# Choosing the window for an end charge

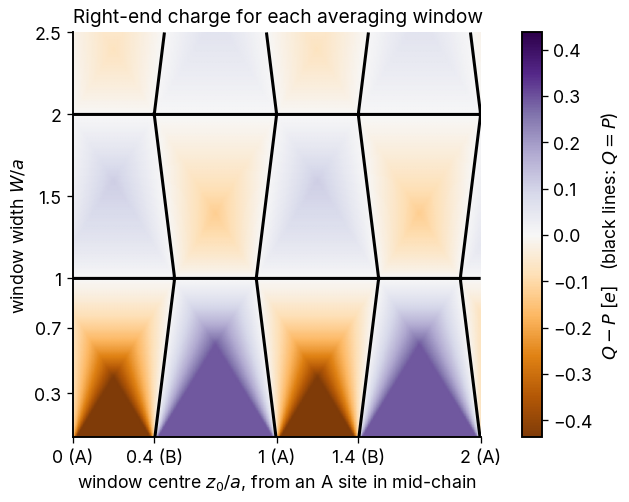

*The system is a model chain of alternating sites A and B, repeating with period $a$, with electrons hopping between them. In mid-chain A is positive and B equally negative. To find the charge $Q$ of the right end, cut the chain at some point and add up all charge to the right of the cut. Then average that sum over every cut position in a window of width $W$ centred at $z_0$. For this end, the correct answer equals the bulk polarization $P$.*

**Nayeli:** I read this as ordinary smoothing. The strong colours are at the bottom and the pale ones at the top, so a wider window gives a better charge. I'd take $W=1.5a$ over $W=a$.

**Tavita:** I read it as a cancellation that happens at particular widths. I'd take $W=a$.

**Nayeli:** How would the figure tell those apart?

**Tavita:** Put your finger above $z_0=0.2a$ and move straight up. If the error were only fading, the orange would get paler and stay orange. Watch what happens at the first horizontal black line.

**Nayeli:** It turns violet. And at the second line it turns back. So the error goes through zero and comes out with the other sign.

**Tavita:** And those lines run across the whole map. At $W=a$ the centre doesn't matter.

**Nayeli:** All right, $W=a$ wins. But what is being cancelled?

**Tavita:** Look at the bottom edge, where the window is so narrow that it is almost a single cut. There are only two strong colours, because moving a cut changes the sum only when it passes a site. Cuts from A to the next B are dark orange, about $-0.44e$ off. They fill 0.4 of a period.

**Nayeli:** So they contribute $0.4\times(-0.44e)\approx-0.18e$ to a one-period average. The violet cuts fill the other 0.6. I take their value from the colour bar, multiply by 0.6, and yes, the two contributions cancel.

**Tavita:** A window one period wide always holds the two kinds in that proportion, wherever it starts.

**Nayeli:** Then what about the steep black lines? They give $Q=P$ at $W=0.5a$ too.

**Tavita:** There the window happens to hold the same 40:60 mix. Try it near the B site at $0.4a$. You need $0.2a$ of orange cuts on the left and $0.3a$ of violet ones on the right.

**Nayeli:** So the window runs from $0.2a$ to $0.7a$, and its centre is at $0.45a$, slightly right of B. That's why the line leans: a different width needs a different centre.

**Tavita:** And to find that centre you must know how the charges are arranged inside the cell. For the horizontal lines you need only the period.

**Nayeli:** Now my $W=1.5a$, centred at $0.2a$. The window runs from $-0.55a$ to $0.95a$. I remove one full period from the left, which averages to $P$. What remains is $0.45a$ to $0.95a$, all violet cuts.

**Tavita:** So that half period carries the full violet error, but you now divide by a width of 1.5 instead of 0.5.

**Nayeli:** A third of the violet value, then. The patch at $(0.2,\,1.5)$ has just that colour. So widening does help a little, by dilution.

**Tavita:** Work out how little. Find the strongest orange between the first two horizontal lines.

**Nayeli:** Near $W=1.4a$, about $-0.12e$. Multiplying by the width in periods gives $0.12\times1.4\approx0.17$. Each extra period adds nothing to that leftover, so the worst error near such a width is about $0.17e$ divided by the number of periods in the window. To get it down to $0.01e$, I'd need about 17 periods.

**Tavita:** Or one period, chosen exactly. So set the width from the lattice, put the centre anywhere deep in the chain, and then move the centre as a test. If $Q$ changes, the width is wrong.

**Nayeli:** One position wouldn't be enough for that test, though. I might have landed on a steep line.